Subduction and chain subduction criteria for isotropy subgroups

1. Premises and definitions

A crystal that distorts keeps some of its symmetry operations and loses the others. The two criteria derived here decide, from traces of matrices, which subgroups can be the set of kept operations. They rest on three premises.

Premise 1. The operations of the undistorted parent structure form a finite group G. The number of elements of a group H is its order, written |H|.

Premise 2. The distortion is described by n real amplitudes. They form the order parameter η, a vector in an n-dimensional real space V. An operation g turns η into D(g)η, where the D(g) are real orthogonal matrices with D(g)D(g′) = D(gg′). These matrices are a representation of G, and the trace χ(g) of D(g) is its character. The unit matrix is written E.

Premise 3. Different vectors η describe different structures, and η = 0 is the parent. Hence g leaves the distorted structure unchanged if and only if D(g)η = η.

The operations that leave a given η unchanged form a subgroup G(η). A subgroup H is called an isotropy subgroup of D if H = G(η) for some η ≠ 0.

Conversely, the vectors left unchanged by every element of a given subgroup H form a linear subspace of V, the fixed space Fix(H). A proper supergroup of H means a subgroup of G that contains H and is larger than H.

A space group is infinite and has to be reduced to meet premise 1. Suppose that it has a normal subgroup N of finite index, made of lattice translations whose matrix is E. Every G(η) contains N, and operations that differ by an element of N have the same matrix. Counting such operations as one gives a finite quotient group, whose subgroups correspond one to one to the subgroups of the space group that contain N. For a space group, G denotes this quotient.

Groups carry Hermann–Mauguin symbols, with a hyphen before a digit standing for the overbar, as in m-3m.

2. Counting the invariant amplitudes

The first step is to find the dimension of Fix(H). Average the matrices over H:

Π = (1/|H|) Σ D(h), summed over all h in H.   (1)

Multiply by D(h′), with h′ in H. As h runs through H, the product h′h runs through H once as well, so the sum is merely reordered:

D(h′)Π = (1/|H|) Σ D(h′h) = Π.

For any vector v, the vector Πv is therefore unchanged by every h′ and lies in Fix(H). If v already lies in Fix(H), each of the |H| terms of (1) returns v, and Πv = v. Together these statements give Π² = Π: the matrix Π is a projector onto Fix(H).

Any vector splits as v = Πv + (v − Πv). The first part lies in Fix(H), and Π sends the second part to zero. In a basis adapted to this splitting, Π is diagonal, with a 1 for each dimension of Fix(H) and 0 elsewhere. A trace does not depend on the basis, so the trace of (1) gives

i(H) = (1/|H|) Σ χ(h) = dim Fix(H).   (2)

The whole number i(H) is called the subduction frequency. Restricting D to H is called subduction, and i(H) counts how often the identity representation of H occurs in the restricted representation. It is the number of amplitudes that can be chosen freely while every operation of H is kept.

3. The subduction criterion

If H = G(η) with η ≠ 0, then Fix(H) contains the nonzero vector η. By (2), an isotropy subgroup must satisfy

i(H) ≥ 1.   (3)

This is the subduction criterion. In the reverse direction, (3) supplies a nonzero vector η that H leaves unchanged, which shows that H is contained in G(η). The group G(η) may still be larger than H, so H has to be compared with its supergroups.

Let H′ contain H. A vector unchanged by all of H′ is unchanged by all of H, so Fix(H′) lies inside Fix(H), and

i(H′) ≤ i(H).   (4)

A subspace with the same dimension as the space containing it is that whole space. Equality in (4) therefore means Fix(H′) = Fix(H): every distortion that keeps H then keeps H′ too.

4. The chain subduction criterion

Theorem. Under premises 1 to 3, a subgroup H is an isotropy subgroup if and only if

i(H) ≥ 1 and i(H′) < i(H) for every proper supergroup H′ of H.   (5)

Proof of necessity. Let H = G(η) with η ≠ 0. The first condition is (3). Suppose that a proper supergroup H′ had i(H′) = i(H). Then Fix(H′) = Fix(H), so every element of H′ would leave η unchanged and belong to G(η) = H. This contradicts H′ being larger than H. With equality excluded, (4) gives the strict inequality.

Sufficiency needs a vector that keeps H and nothing more. The following lemma provides it.

Lemma. Given finitely many proper subspaces of a real space W of dimension d ≥ 1, there is a nonzero vector of W that lies in none of them.

To prove the lemma, choose a basis b₁, b₂, … of W and form the vectors

v(λ) = b₁ + λb₂ + λ²b₃ + … (d terms),

with λ real. None is zero, because the coefficient of b₁ is 1. For each proper subspace there is a linear function on W that vanishes on the subspace but not on all basis vectors. Applied to v(λ), it gives a nonzero polynomial in λ of degree at most d − 1, which has at most d − 1 roots. Each subspace thus contains v(λ) for at most d − 1 values of λ. Finitely many subspaces exclude finitely many values, and any other λ gives the required vector.

Proof of sufficiency. Let H satisfy (5), and put W = Fix(H), which has dimension at least 1. For each g outside H, let ⟨H, g⟩ be the subgroup generated by H and g. It is a proper supergroup of H, so by (5) and (2) its fixed space is a proper subspace of W. Since G is finite, there are finitely many such subspaces. By the lemma, W contains a vector η ≠ 0 outside all of them.

This η is unchanged by H. If some g outside H also left it unchanged, η would lie in the fixed space of ⟨H, g⟩, contrary to its choice. Hence G(η) = H, and the proof is complete. No step required D to be irreducible.

Three consequences shorten the work of applying (5).

Minimal supergroups suffice. In a finite group, every proper supergroup of H contains a minimal one, with no subgroup strictly between it and H. By (4), i cannot rise along a chain of growing groups. If it drops at each minimal supergroup, it has dropped for all proper supergroups.

Conjugate subgroups pass or fail together. The vector D(g)η has the isotropy subgroup gG(η)g⁻¹, so one member of each conjugacy class is enough. The distinct vectors D(g)η are the domain states of the distortion. Two operations g and g′ give the same state if and only if g⁻¹g′ lies in H = G(η). Each state therefore arises from |H| operations, and

number of domain states = |G|/|H|.   (6)

The set of matrices decides the result. The operations with D(g) = E form the kernel K, which lies in every G(η). If H contains K, each distinct matrix occurs |K| times in the sum (2), and this factor cancels against the same factor in |H|. One can therefore apply (5) to the group of distinct matrices, called the image of D. Each isotropy subgroup of G consists of all operations whose matrices lie in an isotropy subgroup of the image, and its order is |K| times as large.

5. The polar vector of the cubic group

Take x, y and z along the cube edges. The point group m-3m consists of the matrices R = SP, where P is one of the six permutation matrices and S = diag(s₁, s₂, s₃) holds three signs ±1. Its order is 48. The representation T₁ᵤ is that of a polar vector, D(R) = R.

A rotation by θ has the trace 1 + 2 cos θ. Thus χ is 3 for the identity, −1 for a twofold, 0 for a threefold and 1 for a fourfold rotation. A mirror has the eigenvalues 1, 1, −1, so χ = 1. The subgroups that satisfy (3) can now be sorted by their value of i.

Case i = 3. The whole space is fixed, so H is the trivial group 1. Every proper supergroup moves some vector and has i < 3. The trivial group passes (5).

Case i = 2. A plane is fixed point by point. An orthogonal matrix that does this is either E or the mirror in that plane, so H is a group m of order 2. A larger group cannot fix a plane, so every such group passes. There are three mirrors of the type z = 0 and six of the type x = y. The former are diagonal matrices and the latter are not. Conjugation in m-3m preserves this distinction, so there are two classes.

Case i = 1. A line is fixed, and H consists of rotations about it and mirrors containing it. Since H is neither 1 nor m, it contains a nontrivial rotation or two different mirrors, whose product is such a rotation. The line is therefore a rotation axis of the cube, of type [001], [111] or [110].

All operations that keep (0, 0, 1) form 4mm: x and y may be exchanged and change sign. Those that keep (1, 1, 1) are the six permutations, forming 3m. Those that keep (1, 1, 0) form mm2: x and y may be exchanged, and z may change sign. A proper supergroup of any of these moves the vector and has i = 0, so all three pass. Their proper subgroups with i = 1 fail, because i does not drop on going up to the full group of the axis.

For example, 4mm contains the identity, two fourfold rotations, one twofold rotation and four mirrors, so i = (3 + 2 − 1 + 4)/8 = 1. Its subgroup 4 has i = (3 + 2 − 1)/4 = 1 as well, and fails. The table lists all classes with i ≥ 1. The amplitudes α, β and γ are nonzero and differ in magnitude.

Subgroup | Order | Sum of χ | i | Result of (5)
4mm, axis [001] | 8 | 8 | 1 | passes, η = (0, 0, α)
3m, axis [111] | 6 | 6 | 1 | passes, η = (α, α, α)
mm2, axis [110] | 4 | 4 | 1 | passes, η = (α, α, 0)
m, plane z = 0 | 2 | 4 | 2 | passes, η = (α, β, 0)
m, plane x = y | 2 | 4 | 2 | passes, η = (α, α, β)
1 | 1 | 3 | 3 | passes, η = (α, β, γ)
4, axis [001] | 4 | 4 | 1 | fails against 4mm
mm2, planes x = 0, y = 0 | 4 | 4 | 1 | fails against 4mm
mm2, planes x = ±y | 4 | 4 | 1 | fails against 4mm
2, axis [001] | 2 | 2 | 1 | fails against 4mm
3, axis [111] | 3 | 3 | 1 | fails against 3m
2, axis [110] | 2 | 2 | 1 | fails against mm2 on [110]

Twelve classes satisfy the subduction criterion, and six of them satisfy the chain criterion. Orientation matters: of the three classes with the symbol mm2, the one with its axis along [110] passes and the other two fail.

6. Numerical illustration: the X₂⁻ mode in a model of ZrO₂

The model is an assumed ideal fluorite lattice, and the results below are the model's. The cations occupy a face-centred cubic lattice of cube edge a, with one cation at the origin. The anions sit at (a/4)(l₁, l₂, l₃), with all three integers odd. The space group Fm-3m consists of the operations r → Rr + t, with R in m-3m and t a lattice vector.

Hold the cell and the cations fixed. With q = 2π/a and unit vectors e₁, e₂, e₃ along x, y, z, displace the anion at r = (x, y, z) by

u(r) = η₁f₁ + η₂f₂ + η₃f₃,
f₁ = e₁ sin(qy) sin(qz),
f₂ = e₂ sin(qz) sin(qx),
f₃ = e₃ sin(qx) sin(qy).

Each sine is ±1 at an anion site, so f₃ shifts neighbouring anion columns in opposite directions along z. Displacements are taken shorter than a/4, half the anion spacing. Each anion then stays assigned to its own site, and premise 3 holds.

An operation turns the field u(r) into R u(R⁻¹(r − t)). A permutation P permutes the three patterns as it permutes the axes. A sign matrix S contributes one sign through the unit vector and the other two through the sines, so it multiplies each pattern by σ = s₁s₂s₃. A shift by a/2 reverses a sine, so the translations act through diagonal matrices T:

t₀ = 0: T = diag(1, 1, 1)
t₁ = (a/2)(0, 1, 1): T = diag(1, −1, −1)
t₂ = (a/2)(1, 0, 1): T = diag(−1, 1, −1)
t₃ = (a/2)(1, 1, 0): T = diag(−1, −1, 1)

The entries are the phase factors exp(−ik·t) of the three X points, k = qe₁, qe₂ and qe₃, where i in the exponent is the imaginary unit. Combining the three actions gives

D = σTP.   (7)

With the origin on a cation, X₂⁻ denotes this representation, in which f₃ transforms like the product xyz under the point operations that preserve the z axis.

Translations by whole cube edges have the matrix E and serve as N. The quotient G combines the four translations above with all R, so |G| = 192. The product σT runs through all eight sign matrices. The image of X₂⁻ is therefore the matrix group of section 5, and the six classes found there carry over.

The kernel requires P = E, σ = +1 and t = t₀. It consists of the identity and the three twofold rotations about the cube axes, so |K| = 4.

Now take the subgroup H whose image is 4mm, belonging to η = (0, 0, δ). By (7), P must be E or the exchange of x and y, and σT₃₃ must be +1. Operations with σ = +1 thus carry t₀ or t₃, and those with σ = −1 carry t₁ or t₂. This gives |H| = 32. The character sum has three parts:

• For P = E and σ = +1, four sign choices combine with t₀ (χ = 3) and t₃ (χ = −1), contributing 8.
• For P = E and σ = −1, four sign choices combine with t₁ and t₂ (χ = 1 each), contributing 8.
• For the exchange, every element has χ = σT₃₃ = 1, contributing 16.

Hence i(H) = 32/32 = 1. Every proper supergroup has i = 0, as shown for 4mm, so H passes (5). For instance, admitting all four translations with each of these rotations and reflections gives a group of order 64, in which the terms with σ = +1 and σ = −1 cancel.

By contrast, the elements of H with σ = +1 form a subgroup of order 16 with character sum 16. It has i = 1 and satisfies (3), but it fails (5) against H.

The space-group symbol of H follows from its elements. Its pure translations form a primitive tetragonal lattice with edges (a/2)(1, −1, 0), (a/2)(1, 1, 0) and a(0, 0, 1). The cell volume a³/2 is twice the parent's primitive volume, so the cell holds two formula units.

The fourfold rotation has σ = −1 and carries a shift a/2 along z, making it a 4₂ screw. The reflections z → −z and x → −x also have σ = −1, and with t₂ they become an n glide and a c glide. The exchange of x and y has σ = +1 and remains a mirror. Thus H is P4₂/nmc.

The other five classes follow from (7) in the same way. For the vectors η listed below, an operation is kept if and only if both P and σT leave η unchanged. For (α, α, α), (α, α, β) and (α, β, γ), the kept operations thus have σ = +1 and t = t₀. For (α, α, 0) and (α, β, 0), they have either σ = +1 and t = t₀ or σ = −1 and t = t₃, with P = E or, for (α, α, 0), also the exchange of x and y. The shift t₃ turns the reflections of x, y and z into b, a and n glides. Equation (6) gives the domain counts.

η | Image | Space group | Order in G | i | Domain states
(0, 0, α) | 4mm | P4₂/nmc | 32 | 1 | 6
(α, α, α) | 3m | P-43m | 24 | 1 | 8
(α, α, 0) | mm2 | P4/nbm | 16 | 1 | 12
(α, β, 0) | m | Pban | 8 | 2 | 24
(α, α, β) | m | P-42m | 8 | 2 | 24
(α, β, γ) | 1 | P222 | 4 | 3 | 48

Since i = 1 for P4₂/nmc, the single amplitude δ fixes all anion positions of the tetragonal model. The eight neighbours of the cation at the origin have l₁, l₂, l₃ = ±1. Each moves by l₁l₂δ along z, to the height l₃(a/4 + l₁l₂l₃δ). The product l₁l₂l₃ is +1 for four of them and −1 for the other four, so the cation–anion distances are

d± = √[a²/8 + (a/4 ± δ)²].

For an assumed edge a = 0.5 nm and an assumed amplitude δ = 0.025 nm, the eight equal distances of 0.217 nm split into four of 0.203 nm and four of 0.232 nm. The same distances occur in each of the 6 domain states, η = (±δ, 0, 0), (0, ±δ, 0) and (0, 0, ±δ).

The plot below shows d₊ and d₋ against the amplitude δ at the fixed edge a = 0.5 nm, with the assumed δ = 0.025 nm marked. The two distances meet at the parent value of 0.217 nm only for δ = 0. Any nonzero amplitude in this range splits the eight neighbours into four farther and four nearer ones, and the gap between them grows almost linearly at small δ.

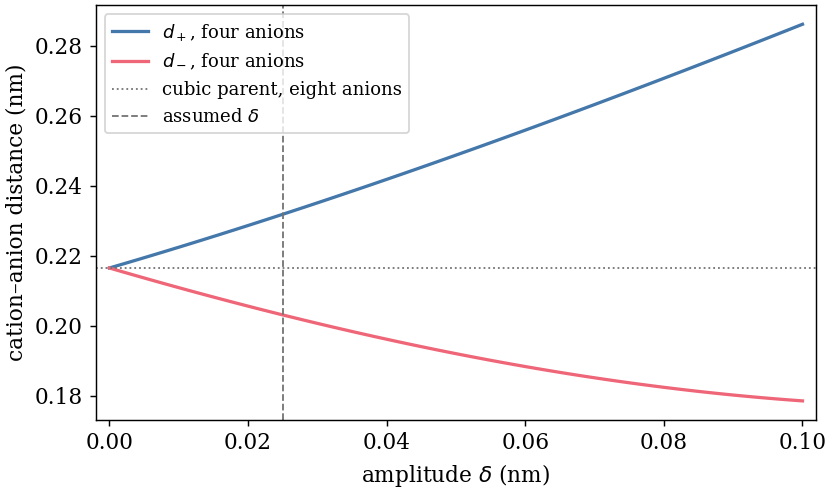

